\section*{Hypervirial moment recursion and the density at the origin}

\subsection*{Premises}

A particle of mass $m$ is in a bound state of energy $E$ of a real, continuously differentiable potential $V$ on an interval $x_1<x<x_2$. Primes denote derivatives with respect to the coordinate. The Schr\"odinger equation is
\begin{equation}
\psi''=Q\psi,\qquad Q=\frac{2m}{\hbar^2}\,(V-E).
\label{eq:se}
\end{equation}
Its coefficients are real, and $\psi$ is taken real and normalised, so that $\langle A\rangle=\int A\,\psi^2\,dx$ for a function $A(x)$. Two conditions govern the ends of the interval.

\begin{enumerate}
\item[(P1)] At an infinite end, $\psi$ and $\psi'$ decay at least exponentially, while $V$ and $V'$ grow no faster than a power of the distance.
\item[(P2)] For a central potential in three dimensions, $rV(r)$ is analytic at $r=0$, which admits a Coulomb singularity, and the state is the solution regular at the origin.
\end{enumerate}

\subsection*{(a) The basic identity}

Let $f(x)$ be three times continuously differentiable. To obtain a relation between averages that contains no derivative of $\psi$, define
\begin{equation}
B=f\,\psi'^2-fQ\,\psi^2-f'\psi\psi'+\tfrac12 f''\psi^2 .
\label{eq:B}
\end{equation}
Differentiate the four terms and replace $\psi''$ by $Q\psi$ wherever it occurs:
\begin{align}
(f\psi'^2)'&=f'\psi'^2+2fQ\,\psi\psi',\\
(-fQ\psi^2)'&=-f'Q\,\psi^2-fQ'\psi^2-2fQ\,\psi\psi',\\
(-f'\psi\psi')'&=-f''\psi\psi'-f'\psi'^2-f'Q\,\psi^2,\\
(\tfrac12f''\psi^2)'&=\tfrac12f'''\psi^2+f''\psi\psi'.
\end{align}
In the sum the terms in $\psi'^2$ cancel, and so do those in $\psi\psi'$. What remains is
\begin{equation}
B'=\left(\tfrac12f'''-2f'Q-fQ'\right)\psi^2 .
\end{equation}
Multiply by $\hbar^2/4m$, insert $Q$ from \eqref{eq:se} and integrate over the interval:
\begin{equation}
\Big\langle f'(E-V)-\tfrac12 fV'+\frac{\hbar^2}{8m}f'''\Big\rangle
=\frac{\hbar^2}{4m}\,\big[B(x_2)-B(x_1)\big].
\label{eq:master}
\end{equation}
The values of $B$ at the ends are understood as limits.

\subsection*{(b) Moment recursion on the whole line}

Let the interval be the whole line and let $f$ be a polynomial. Each term of $B$ is then a factor of at most power growth times a product of two exponentially decaying functions. By (P1), $B$ vanishes at both ends and all the averages in \eqref{eq:master} converge.

Choose $f=x^{N+1}/(N+1)$ with $N=0,1,2,\dots$, so that $f'=x^N$ and $f'''=N(N-1)x^{N-2}$. Equation \eqref{eq:master} becomes the hypervirial recursion
\begin{equation}
\boxed{\;E\langle x^N\rangle=\langle x^NV\rangle+\frac{\langle x^{N+1}V'\rangle}{2(N+1)}-\frac{\hbar^2}{8m}N(N-1)\langle x^{N-2}\rangle\;}
\label{eq:rec}
\end{equation}
Here and below, a term whose numerical coefficient vanishes is absent, because it is already zero in the integrand.

For $N=0$, equation \eqref{eq:rec} is the virial theorem $E-\langle V\rangle=\tfrac12\langle xV'\rangle$. The further choice $f=1$ in \eqref{eq:master} shows that the mean force vanishes:
\begin{equation}
\langle V'\rangle=0 .
\label{eq:force}
\end{equation}
A term $c_px^p$ of the potential contributes to the first two terms on the right of \eqref{eq:rec} the amount
\begin{equation}
c_p\left[1+\frac{p}{2(N+1)}\right]\langle x^{N+p}\rangle
=c_p\,\frac{2N+2+p}{2(N+1)}\,\langle x^{N+p}\rangle .
\label{eq:power}
\end{equation}
For a polynomial potential, \eqref{eq:rec} is therefore a linear relation among finitely many moments, with coefficients that depend on the state through $E$.

\subsection*{(c) Central potentials and the boundary term}

Write the three-dimensional wavefunction as $\psi(\mathbf r)=r^{-1}u(r)\,Y_{lm_l}$, with the spherical harmonic normalised on the unit sphere and $\int_0^\infty u^2\,dr=1$. The function $u$ obeys \eqref{eq:se} on $0<r<\infty$ with $V$ replaced by
\begin{equation}
U=V+\frac{\hbar^2l(l+1)}{2mr^2}.
\end{equation}
Hence \eqref{eq:master} holds with $u$ and $U$ in place of $\psi$ and $V$. Take $f=r^{N+1}$, where the integer $N$ may now be negative.

The centrifugal part of $-f'U-\tfrac12fU'$ is $\hbar^2l(l+1)\,r^{N-2}/2m$ multiplied by $-(N+1)+1=-N$. It combines with the term in $f'''$ to give
\begin{equation}
\frac{\hbar^2N}{8m}\big[(N^2-1)-4l(l+1)\big]r^{N-2}
=-\frac{\hbar^2N}{8m}\big[(2l+1)^2-N^2\big]r^{N-2}.
\end{equation}

At infinity $B$ vanishes by (P1). By (P2) the origin is at worst a regular singular point of the radial equation, and the regular Frobenius solution is
\begin{equation}
u=Cr^{l+1}\,[1+O(r)],\qquad Q=\frac{l(l+1)}{r^2}+O(r^{-1}),
\end{equation}
where the series for $u$ may be differentiated term by term. The four terms of \eqref{eq:B}, in their order, give
\begin{align}
B&=C^2r^{N+2l+1}\big[(l+1)^2-l(l+1)-(N+1)(l+1)+\tfrac12N(N+1)+O(r)\big]\nonumber\\
&=C^2r^{N+2l+1}\big[\tfrac12N(N-2l-1)+O(r)\big].
\end{align}
Thus $B(0)=0$ for $N>-2l-1$. For $N=-2l-1$ the power of $r$ disappears and $B(0)=(2l+1)^2C^2$.

Near the origin the integrands $r^NVu^2$ and $r^{N+1}V'u^2$ are $O(r^{N+2l+1})$, so they are integrable for $N\ge-2l-1$. The integrand $r^{N-2}u^2$ is $O(r^{N+2l})$ and is integrable for $N>-2l-1$; at $N=-2l-1$ its coefficient vanishes. For all $N\ge-2l-1$ we therefore have
\begin{multline}
(N+1)\langle r^N(E-V)\rangle-\tfrac12\langle r^{N+1}V'\rangle
-\frac{\hbar^2N}{8m}\big[(2l+1)^2-N^2\big]\langle r^{N-2}\rangle\\
=-\frac{\hbar^2}{4m}(2l+1)^2C^2\,\delta_{N,-2l-1}.
\label{eq:radial}
\end{multline}

The case $N=-2l-1$ determines the leading coefficient of the wavefunction from averages:
\begin{equation}
C^2=\frac{2m}{\hbar^2(2l+1)^2}\Big[\langle r^{-2l}V'\rangle+4l\,\langle r^{-2l-1}(E-V)\rangle\Big].
\label{eq:C}
\end{equation}
For an s-state this reads $C^2=(2m/\hbar^2)\langle V'\rangle$. Since $Y_{00}=1/\sqrt{4\pi}$ and $u/r\to C$, the density at the origin is $C^2/4\pi$, and
\begin{equation}
\boxed{\;|\psi(0)|^2=\frac{m}{2\pi\hbar^2}\Big\langle\frac{dV}{dr}\Big\rangle\qquad(l=0)\;}
\label{eq:origin}
\end{equation}
Equations \eqref{eq:force} and \eqref{eq:origin} both come from $f=1$, and they differ by the boundary term at $r=0$. For the linear potential $V=Fr$ with constant $F>0$, equation \eqref{eq:origin} gives the same density $mF/2\pi\hbar^2$ for every s-state.

\subsection*{(d) The Kramers recursion}

Let $V=-\kappa/r$ with $\kappa>0$, and put $a=\hbar^2/m\kappa$. We take as known the Coulomb spectrum $E=-\kappa/(2an^2)$ with $n=n_r+l+1$, where $n_r$ counts the radial nodes; it holds for the radial equation with any real $l\ge0$.

With $V'=\kappa/r^2$, the first two terms of \eqref{eq:radial} are $(N+1)E\langle r^N\rangle+(N+\tfrac12)\kappa\langle r^{N-1}\rangle$. Insert $E$, use $\hbar^2/m=\kappa a$ and multiply by $-2a/\kappa$. For $N>-2l-1$ the result is the Kramers recursion
\begin{equation}
\frac{N+1}{n^2}\langle r^N\rangle-(2N+1)\,a\,\langle r^{N-1}\rangle
+\frac{Na^2}{4}\big[(2l+1)^2-N^2\big]\langle r^{N-2}\rangle=0 .
\label{eq:kramers}
\end{equation}
Setting $N=0$ and then $N=1$, with $\langle r^0\rangle=1$, gives
\begin{equation}
\langle r^{-1}\rangle=\frac{1}{n^2a},\qquad
\langle r\rangle=\frac a2\big[3n^2-l(l+1)\big],
\end{equation}
and each higher moment follows from the two before it.

The Hellmann--Feynman theorem states that $dE/ds=\langle\partial H/\partial s\rangle$ for a normalised, non-degenerate eigenstate of a Hamiltonian $H$ that depends differentiably on a parameter $s$. Apply it to the radial Hamiltonian with $s=l$ at fixed $n_r$:
\begin{equation}
\frac{\kappa}{an^3}=\frac{\kappa a}{2}(2l+1)\langle r^{-2}\rangle,
\qquad\text{so that}\qquad
\langle r^{-2}\rangle=\frac{2}{(2l+1)n^3a^2}.
\end{equation}
For $l=0$, equation \eqref{eq:origin} then yields
\begin{equation}
|\psi(0)|^2=\frac{m\kappa}{2\pi\hbar^2}\,\frac{2}{n^3a^2}=\frac{1}{\pi n^3a^3}.
\end{equation}

\subsection*{(e) Perturbation series without wavefunctions}

On the whole line take
\begin{equation}
V=\tfrac12k_2x^2+k_3x^3+k_4x^4,\qquad k_2>0,\qquad 9k_3^2<16k_2k_4 .
\label{eq:V}
\end{equation}
The last inequality makes $k_4$ positive and leaves $V'=x(k_2+3k_3x+4k_4x^2)$ with a single real zero, so $V$ is a single confining well. Define
\begin{equation}
\omega=\sqrt{\frac{k_2}{m}},\qquad b=\sqrt{\frac{\hbar}{m\omega}},\qquad
\alpha=\frac{k_3b}{k_2},\qquad \beta=\frac{k_4b^2}{k_2}.
\label{eq:scales}
\end{equation}
With $q=x/b$ and $\hbar\omega=k_2b^2$, the Hamiltonian in units of $\hbar\omega$ is the case $\lambda=1$ of
\begin{equation}
H(\lambda)=-\frac12\frac{d^2}{dq^2}+\frac12q^2+\lambda\alpha q^3+\lambda^2\beta q^4 .
\label{eq:H}
\end{equation}
The parameter $\lambda$ counts powers of $b$, since $\alpha\propto b$ and $\beta\propto b^2$. Let $\varepsilon$ be the eigenvalue of the state with $v$ nodes, and let $M_N=\langle q^N\rangle$.

Use \eqref{eq:power} for $p=2,3,4$ in \eqref{eq:rec}, multiply by $2(N+1)$ and solve for the harmonic term:
\begin{multline}
(N+2)M_{N+2}=2(N+1)\,\varepsilon M_N-(2N+5)\lambda\alpha M_{N+3}\\
-2(N+3)\lambda^2\beta M_{N+4}+\tfrac14(N+1)N(N-1)M_{N-2}.
\label{eq:M}
\end{multline}
At $N=-1$ this reads $M_1=-3\lambda\alpha M_2-4\lambda^2\beta M_3$, which is \eqref{eq:force}, so \eqref{eq:M} holds for all $N\ge-1$. Bound states on the line are non-degenerate, and the Hellmann--Feynman theorem supplies a second relation,
\begin{equation}
\frac{d\varepsilon}{d\lambda}=\alpha M_3+2\lambda\beta M_4 .
\label{eq:HF}
\end{equation}

As a further premise, $\varepsilon$ and $M_N$ have asymptotic expansions for $\lambda\to0$ at fixed $v$, which may be differentiated term by term:
\begin{equation}
\varepsilon\sim\sum_{j\ge0}\varepsilon_j\lambda^j,\qquad
M_N\sim\sum_{j\ge0}M_N^{(j)}\lambda^j .
\end{equation}
The harmonic spectrum and the normalisation give the starting values
\begin{equation}
\varepsilon_0=z\equiv v+\tfrac12,\qquad M_0^{(j)}=\delta_{j0}.
\end{equation}
Compare powers of $\lambda$ in \eqref{eq:M} and \eqref{eq:HF}, with coefficients of negative order set to zero:
\begin{align}
(N+2)M_{N+2}^{(j)}&=2(N+1)\sum_{i=0}^{j}\varepsilon_iM_N^{(j-i)}-(2N+5)\alpha M_{N+3}^{(j-1)}\nonumber\\
&\quad-2(N+3)\beta M_{N+4}^{(j-2)}+\tfrac14(N+1)N(N-1)M_{N-2}^{(j)},
\label{eq:Mj}\\
j\,\varepsilon_j&=\alpha M_3^{(j-1)}+2\beta M_4^{(j-2)} .
\label{eq:ej}
\end{align}

These equations close. If all quantities of order below $j$ are known, \eqref{eq:ej} gives $\varepsilon_j$. Equation \eqref{eq:Mj} with $N=-1,0,1,\dots$ then gives the moments of order $j$ one after another. By induction every coefficient is obtained without a wavefunction.

The Hamiltonian \eqref{eq:H} is unchanged when $q$ and $\lambda$ both change sign, and the reflection preserves the number of nodes. Hence $\varepsilon(-\lambda)=\varepsilon(\lambda)$ and $M_N(-\lambda)=(-1)^NM_N(\lambda)$. It follows that $\varepsilon_j=0$ for odd $j$ and $M_N^{(j)}=0$ for odd $N+j$.

\paragraph{Moments of order zero.} Equation \eqref{eq:Mj} with $N=0,2,4$ gives
\begin{align}
M_2^{(0)}&=z,\\
M_4^{(0)}&=\tfrac14\big[6zM_2^{(0)}+\tfrac32\big]=\tfrac32z^2+\tfrac38,\\
M_6^{(0)}&=\tfrac16\big[10zM_4^{(0)}+15M_2^{(0)}\big]=\tfrac52z^3+\tfrac{25}{8}z .
\end{align}

\paragraph{Moments of order one.} The values $N=-1,1,3$ give
\begin{align}
M_1^{(1)}&=-3\alpha M_2^{(0)}=-3\alpha z,\\
M_3^{(1)}&=\tfrac13\big[4zM_1^{(1)}-7\alpha M_4^{(0)}\big]=-\alpha\big(\tfrac{15}{2}z^2+\tfrac78\big),\\
M_5^{(1)}&=\tfrac15\big[8zM_3^{(1)}-11\alpha M_6^{(0)}+6M_1^{(1)}\big]=-\alpha\big(\tfrac{35}{2}z^3+\tfrac{95}{8}z\big).
\end{align}

\paragraph{Energy of order two.} By \eqref{eq:ej}, $2\varepsilon_2=\alpha M_3^{(1)}+2\beta M_4^{(0)}$, so
\begin{equation}
\boxed{\;\varepsilon_2=-\alpha^2\big(\tfrac{15}{4}z^2+\tfrac{7}{16}\big)+\beta\big(\tfrac32z^2+\tfrac38\big)\;}
\label{eq:e2}
\end{equation}

\paragraph{Moments of order two.} The values $N=0,2$ give
\begin{align}
M_2^{(2)}&=\tfrac12\big[2\varepsilon_2-5\alpha M_3^{(1)}-6\beta M_4^{(0)}\big]\nonumber\\
&=\alpha^2\big(15z^2+\tfrac74\big)-\beta\big(3z^2+\tfrac34\big),\\
M_4^{(2)}&=\tfrac14\big[6zM_2^{(2)}+6\varepsilon_2M_2^{(0)}-9\alpha M_5^{(1)}-10\beta M_6^{(0)}\big]\nonumber\\
&=\alpha^2\big(\tfrac{225}{4}z^3+\tfrac{459}{16}z\big)-\beta\big(\tfrac{17}{2}z^3+\tfrac{67}{8}z\big).
\end{align}

\paragraph{Moments of order three.} The values $N=-1,1$ give
\begin{align}
M_1^{(3)}&=-3\alpha M_2^{(2)}-4\beta M_3^{(1)}\nonumber\\
&=-\alpha^3\big(45z^2+\tfrac{21}{4}\big)+\alpha\beta\big(39z^2+\tfrac{23}{4}\big),\\
M_3^{(3)}&=\tfrac13\big[4zM_1^{(3)}+4\varepsilon_2M_1^{(1)}-7\alpha M_4^{(2)}-8\beta M_5^{(1)}\big]\nonumber\\
&=-\alpha^3\big(\tfrac{705}{4}z^3+\tfrac{1155}{16}z\big)+\alpha\beta\big(\tfrac{225}{2}z^3+\tfrac{459}{8}z\big).
\end{align}

\paragraph{Energy of order four.} By \eqref{eq:ej}, $4\varepsilon_4=\alpha M_3^{(3)}+2\beta M_4^{(2)}$, so
\begin{equation}
\varepsilon_4=-\alpha^4\big(\tfrac{705}{16}z^3+\tfrac{1155}{64}z\big)
+\alpha^2\beta\big(\tfrac{225}{4}z^3+\tfrac{459}{16}z\big)
-\beta^2\big(\tfrac{17}{4}z^3+\tfrac{67}{16}z\big).
\label{eq:e4}
\end{equation}
Since the odd orders vanish, $\varepsilon=z+\lambda^2\varepsilon_2+\lambda^4\varepsilon_4+O(\lambda^6)$ at fixed $v$.

\subsection*{(f) Anharmonic constants}

Let $c$ be the speed of light and $\tilde\omega=\omega/2\pi c$ the harmonic wavenumber. The term value $G(v)=E/2\pi\hbar c=\tilde\omega\varepsilon$ is measured from the minimum of the potential. The vibrational constants are defined as the coefficients in
\begin{equation}
G(v)=Y_{00}+\omega_ez-\omega_ex_e\,z^2+\omega_ey_e\,z^3+\cdots .
\label{eq:G}
\end{equation}
Set $\lambda=1$ and collect powers of $z$ in \eqref{eq:e2} and \eqref{eq:e4}. Through fourth order,
\begin{align}
Y_{00}&=\tilde\omega\big(\tfrac38\beta-\tfrac{7}{16}\alpha^2\big),\label{eq:Y}\\
\omega_e&=\tilde\omega\big(1-\tfrac{1155}{64}\alpha^4+\tfrac{459}{16}\alpha^2\beta-\tfrac{67}{16}\beta^2\big),\\
\omega_ex_e&=\tilde\omega\big(\tfrac{15}{4}\alpha^2-\tfrac32\beta\big)
=\frac{\hbar}{2\pi cm}\left(\frac{15k_3^2}{4k_2^2}-\frac{3k_4}{2k_2}\right),\label{eq:wx}\\
\omega_ey_e&=\tilde\omega\big(-\tfrac{705}{16}\alpha^4+\tfrac{225}{4}\alpha^2\beta-\tfrac{17}{4}\beta^2\big).\label{eq:wy}
\end{align}
The second form of \eqref{eq:wx} uses $\omega b^2=\hbar/m$. To this order, a cubic term of either sign raises $\omega_ex_e$ and a positive quartic term lowers it, and $\omega_ex_e$ is positive when $5k_3^2>2k_2k_4$. For a fixed potential it is proportional to $1/m$.

\subsection*{(g) Numerical illustration: a model of CO}

Model the molecule as a non-rotating oscillator with the potential \eqref{eq:V}, in which the displacement $x$ of the bond length from the minimum ranges over the whole line. The given atomic masses are $m_{\mathrm C}=12$ amu and $m_{\mathrm O}=15.995$ amu, so the reduced mass is
\begin{equation}
m=\frac{m_{\mathrm C}m_{\mathrm O}}{m_{\mathrm C}+m_{\mathrm O}}=6.856\ \text{amu}.
\end{equation}
The force constants are assumed parameters, and the results below are those of this model:
\begin{equation}
k_2=120\ \text{eV/\AA}^2,\qquad k_3=-140\ \text{eV/\AA}^3,\qquad k_4=200\ \text{eV/\AA}^4 .
\end{equation}
They give $9k_3^2/(16k_2k_4)=0.459$, which is below 1, so the single-well premise is met. From \eqref{eq:scales},
\begin{equation}
\tilde\omega=2181.62\ \text{cm}^{-1},\quad b=0.0475\ \text{\AA},\quad
\alpha=-0.05539,\quad \beta=0.003757.
\end{equation}

The table lists the term values through second order, $\tilde\omega(z+\varepsilon_2)$, and through fourth order, $\tilde\omega(z+\varepsilon_2+\varepsilon_4)$. Its last column is $\tilde\omega$ times the eigenvalues of the matrix of \eqref{eq:H} at $\lambda=1$ in the lowest 30 harmonic-oscillator states. All entries are in $\text{cm}^{-1}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$v$ & second order & fourth order & matrix eigenvalue\\
\hline
0 & 1087.75 & 1087.91 & 1087.91\\
1 & 3243.75 & 3245.37 & 3245.44\\
2 & 5374.15 & 5380.62 & 5381.11\\
\hline
\end{tabular}
\end{center}

For each of the three levels the fourth-order value lies closer to the matrix eigenvalue than the second-order value does.

The spacing $G(v+1)-G(v)$ of adjacent levels, plotted against $v$ for the same mass and force constants, extends this comparison to higher states. Through second order it falls along a straight line of slope $-2\omega_ex_e$, while the fourth-order term in $\omega_ey_e$ bends it upward. The spacings of the matrix eigenvalues bend the same way and stay closer to the fourth-order curve, although both approximations lose accuracy as $v$ grows.

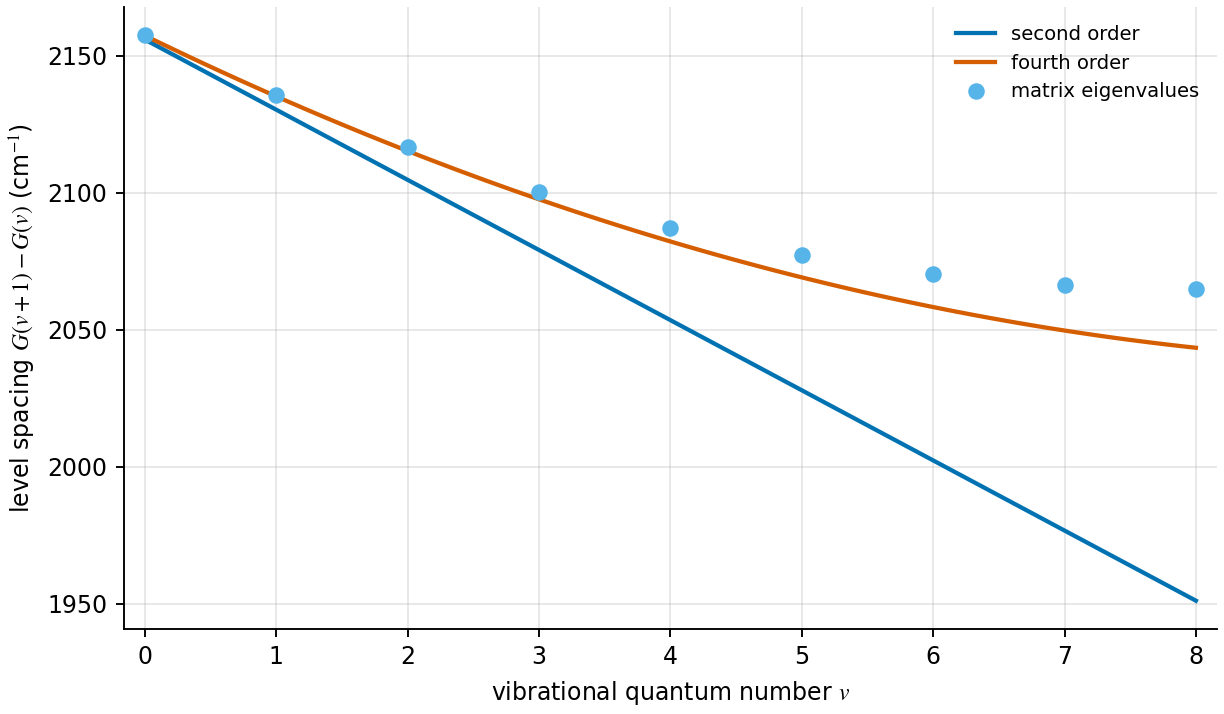

In \eqref{eq:wx} the cubic term contributes $25.10\ \text{cm}^{-1}$ and the quartic term subtracts $12.29\ \text{cm}^{-1}$. Equations \eqref{eq:Y} to \eqref{eq:wy} give the constants of the model through fourth order:
\begin{equation}
\boxed{\;
\begin{aligned}
\omega_e&=2181.84\ \text{cm}^{-1}, &\qquad \omega_ex_e&=12.81\ \text{cm}^{-1},\\
\omega_ey_e&=0.379\ \text{cm}^{-1}, &\qquad Y_{00}&=0.145\ \text{cm}^{-1}.
\end{aligned}\;}
\end{equation}